# Same level, different slope

I have one electron in a square-well model atom, with its level at −0.50 Ha. Two smooth waves, A and B, replace the true wave inside $r_c$ and coincide with it outside. For each, a correction inside the core is tuned to put the level back at −0.50 Ha. Then I add a constant potential everywhere beyond $r_c$ and solve again.

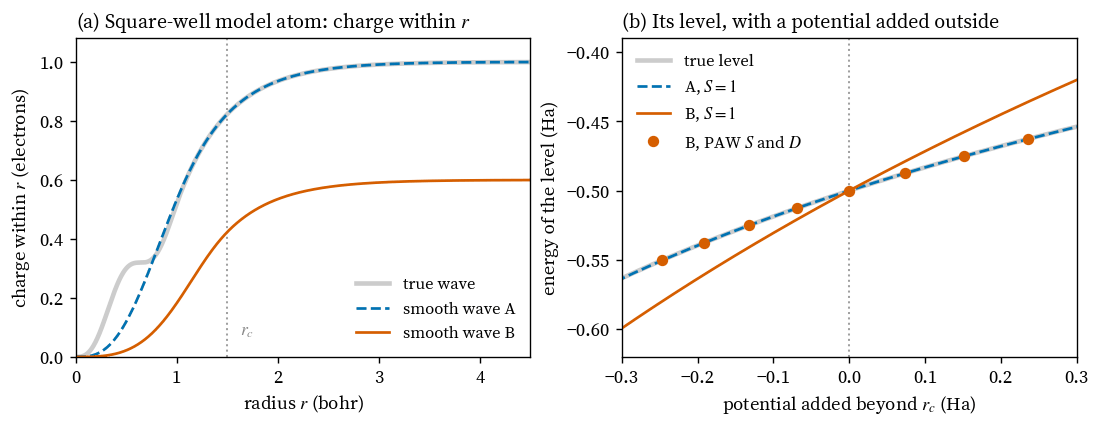

All the curves in (b) meet at zero added potential, as tuned. But solid orange passes through that point more steeply than grey. Why should B respond too strongly to a potential that acts only where its wave is correct?

## Counting the charge outside

For a weak added potential, the slope of the level should be the fraction of the electron's charge that sits where the potential acts. Panel (a) gives that fraction.

True wave: grey reaches about 0.82 at the dotted line and ends at 1, so 0.18 lies outside. Predicted slope: 0.18.

Wave B: from the dotted line to its plateau, orange also climbs 0.18. Of course: the waves are identical out there. But the *fraction* is 0.18 divided by the height of the orange plateau, which comes to 0.30.

Now check in (b), between −0.1 and +0.1 Ha:

- grey rises about 0.036 Ha, so its slope is $0.036/0.2 = 0.18$
- solid orange rises about 0.06 Ha, so its slope is $0.06/0.2 = 0.30$

Both match. The charge missing from B's core makes the outer part too large a share of the whole. An error inside $r_c$ shows up as a wrong response to something outside.

## Two ways to get the slope right

Blue takes the first way. Inside the core, A's charge is spread quite differently from the true wave's: around $r = 0.5$ bohr the two curves are far apart. By $r_c$ they have met, and in (b) blue lies along grey. So for this slope the core only has to hold the right total; how the charge is arranged inside doesn't enter. That is norm conservation.

The orange dots take the second way. They use the same deficient wave B, but with the projector augmented-wave (PAW) method. The overlap operator $S$ is the rule for counting a wave's charge. With $S=1$, only the smooth wave itself counts. PAW's $S$ adds a core term worth the gap between the orange and grey plateaus in (a), and the strength $D$ of the core correction is adjusted to keep the level at −0.50 Ha. The sum for B becomes $0.18/1$, and the dots land on grey.

So the level at zero tests the energy, and the slope there tests the charge count. Either put the full charge into the smooth wave, or leave some out and let $S$ keep the account.